# Empty-pair probability with lateral interactions

**Setting.** A model of dissociative O₂ adsorption on Ni(100). The fourfold hollows form a square lattice. The model assumes:

- each hollow holds at most one O atom, and all hollows bind it equally;
- a molecule strikes a randomly chosen nearest-neighbour pair of hollows, sticks with probability $S_0$ if both are empty, and otherwise returns to the gas;
- $S_0$ does not depend on coverage, and the atoms re-equilibrate between adsorption events.

Hence $S/S_0=P_{00}$, the probability that a pair is empty.

**Conventions.** $\theta$ is the fraction of filled sites, $0<\theta<1$. The energy $w$ is that of two neighbouring atoms minus that of two separated ones, so $w>0$ is repulsion. Write $\eta=e^{-w/k_BT}$. $P_{01}$ counts one ordering (first site empty, second filled), and $P_{10}=P_{01}$.

## Reference: random blocking

If $w=0$, sites are filled independently. An ensemble of $n$ sites is then empty with probability

$$\frac{S}{S_0}=(1-\theta)^n ,$$

where sticking now requires all $n$ sites to be empty. For a pair, $n=2$.

## Smallest model: two sites

Take many identical, isolated pairs that exchange atoms at fixed mean coverage $\theta$. Let $y$ be the statistical weight of one filled site relative to an empty one.

| state | 00 | 01 | 10 | 11 |
|---|---|---|---|---|
| weight | $1$ | $y$ | $y$ | $\eta y^2$ |

With $\Xi=1+2y+\eta y^2$,

$$P_{00}=\frac1\Xi,\qquad \theta=P_{01}+P_{11}=\frac{y+\eta y^2}{\Xi}.$$

**Step 1: find $y$.** Clearing the denominator gives

$$\eta(1-\theta)y^2+(1-2\theta)y-\theta=0 .$$

The product of the roots is negative, so one root is positive. With

$$B=\sqrt{1-4\theta(1-\theta)(1-\eta)}=\sqrt{(1-2\theta)^2+4\eta\theta(1-\theta)}$$

it is

$$y=\frac{B-(1-2\theta)}{2\eta(1-\theta)}=\frac{2\theta}{B+1-2\theta}.$$

**Step 2: find $P_{00}$.** The first site is empty with probability $1-\theta=P_{00}+P_{01}=P_{00}(1+y)$. Therefore

$$\boxed{P_{00}=\frac{1-\theta}{1+y}=1-\theta-\frac{2\theta(1-\theta)}{1+B}}$$

**Limits.**

- $w=0$: $B=1$ and $P_{00}=(1-\theta)^2$, random blocking.
- $w\to+\infty$: $B\to|1-2\theta|$, so $P_{00}\to1-2\theta$ for $\theta\le\tfrac12$ and $P_{00}\to0$ for $\theta\ge\tfrac12$.
- $w\to-\infty$: $B\to\infty$ and $P_{00}\to1-\theta$.

$P_{00}$ increases with $B$. For finite $w>0$ it therefore lies between the strong-repulsion limit and the random value.

## Numbers

Take $T=$ 400 K and an assumed repulsion $w=$ 60 meV. Then $\eta=$ 0.175.

| $\theta$ | random $(1-\theta)^2$ | pair model $P_{00}$ | limit $w\to+\infty$ |
|---|---|---|---|
| 0.3 | 0.490 | 0.430 | 0.400 |
| 0.5 | 0.250 | 0.148 | 0 |
| 0.7 | 0.0900 | 0.0298 | 0 |

At $\theta=$ 0.3, random blocking overestimates the model's $S/S_0$ by a factor of 1.14.

The plot below shows $P_{00}$ against coverage for the pair model at $T=$ 400 K and $w=$ 60 meV, together with random blocking and the strong-repulsion limit. The pair model runs between the other two curves and rounds off the kink that the limit has at $\theta=\tfrac12$, where its distance from the limit is largest.

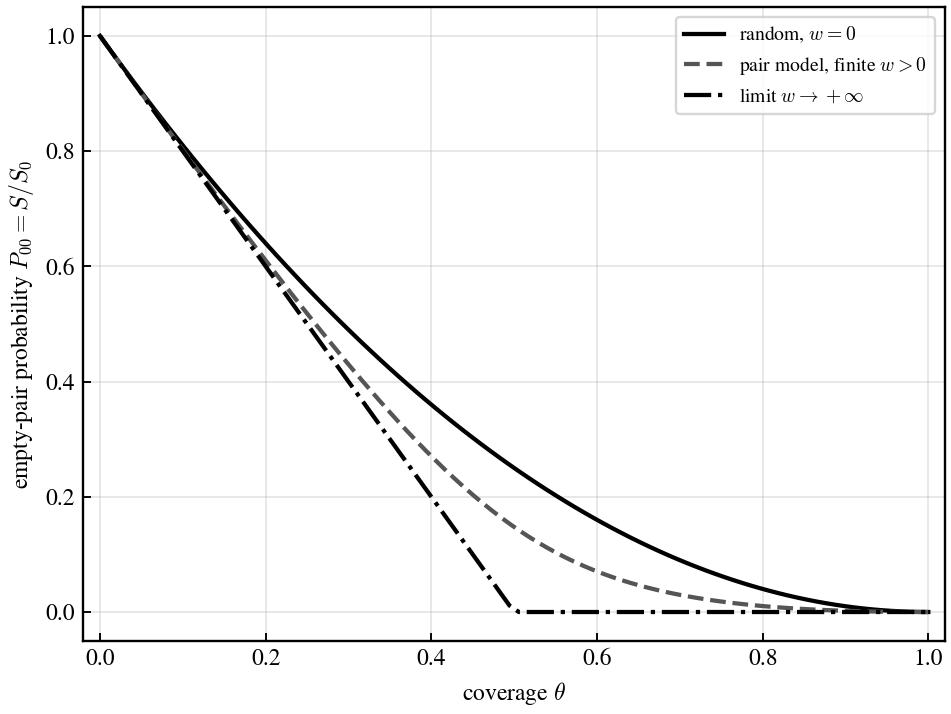

## Comparison with the general statement

On a lattice with equivalent sites and bonds, the quasi-chemical approximation postulates

$$\frac{P_{00}P_{11}}{P_{01}^2}=\eta$$

for every nearest-neighbour pair. Put $r=P_{01}/P_{00}$, so that $P_{11}/P_{00}=\eta r^2$. Then

$$\frac{\theta}{1-\theta}=\frac{P_{01}+P_{11}}{P_{00}+P_{01}}=\frac{r+\eta r^2}{1+r},$$

which is the quadratic of Step 1 with $r$ in place of $y$. The boxed formula follows again, whatever the number of neighbours. The isolated pair obeys the postulate identically, since $1\cdot\eta y^2/y^2=\eta$.

**A closed loop breaks the postulate.** Take four sites on an isolated square with four bonds:

$$\Xi_4=1+4y+(2+4\eta)y^2+4\eta^2y^3+\eta^4y^4 .$$

At $y=1/\eta$, exchanging filled and empty sites leaves all weights in the same ratios, so $\theta=\tfrac12$. A given bond is empty with weight $1+2y+\eta y^2$, from the states of the other two sites. Hence

$$P_{00}^{\square}=\frac{\eta(\eta+3)}{2(\eta^2+6\eta+1)},\qquad P_{0000}^{\square}=\frac1{\Xi_4}=\frac{\eta^2}{2(\eta^2+6\eta+1)} .$$

By the same symmetry $P_{11}^{\square}=P_{00}^{\square}$, so the postulate would require $P_{00}^{\square}/P_{01}^{\square}=\sqrt\eta$. With $s=\sqrt\eta$, the square gives instead

$$\frac{P_{00}^{\square}}{P_{01}^{\square}}-s=\frac{s(s-1)^3}{1+3s^2}.$$

This vanishes at $w=0$ and is negative for every finite repulsion. At half coverage the square thus has fewer empty pairs than the quasi-chemical formula predicts.

| $\theta=\tfrac12$, same $T$ and $w$ | empty pair | all four sites empty |
|---|---|---|
| random blocking | 0.250 | 0.0625 |
| quasi-chemical formula | 0.148 | – |
| square, solved exactly | 0.134 | 0.00738 |

The boxed result is therefore exact for the isolated pair. For a lattice it rests on the quasi-chemical postulate, which the interacting square violates at half coverage.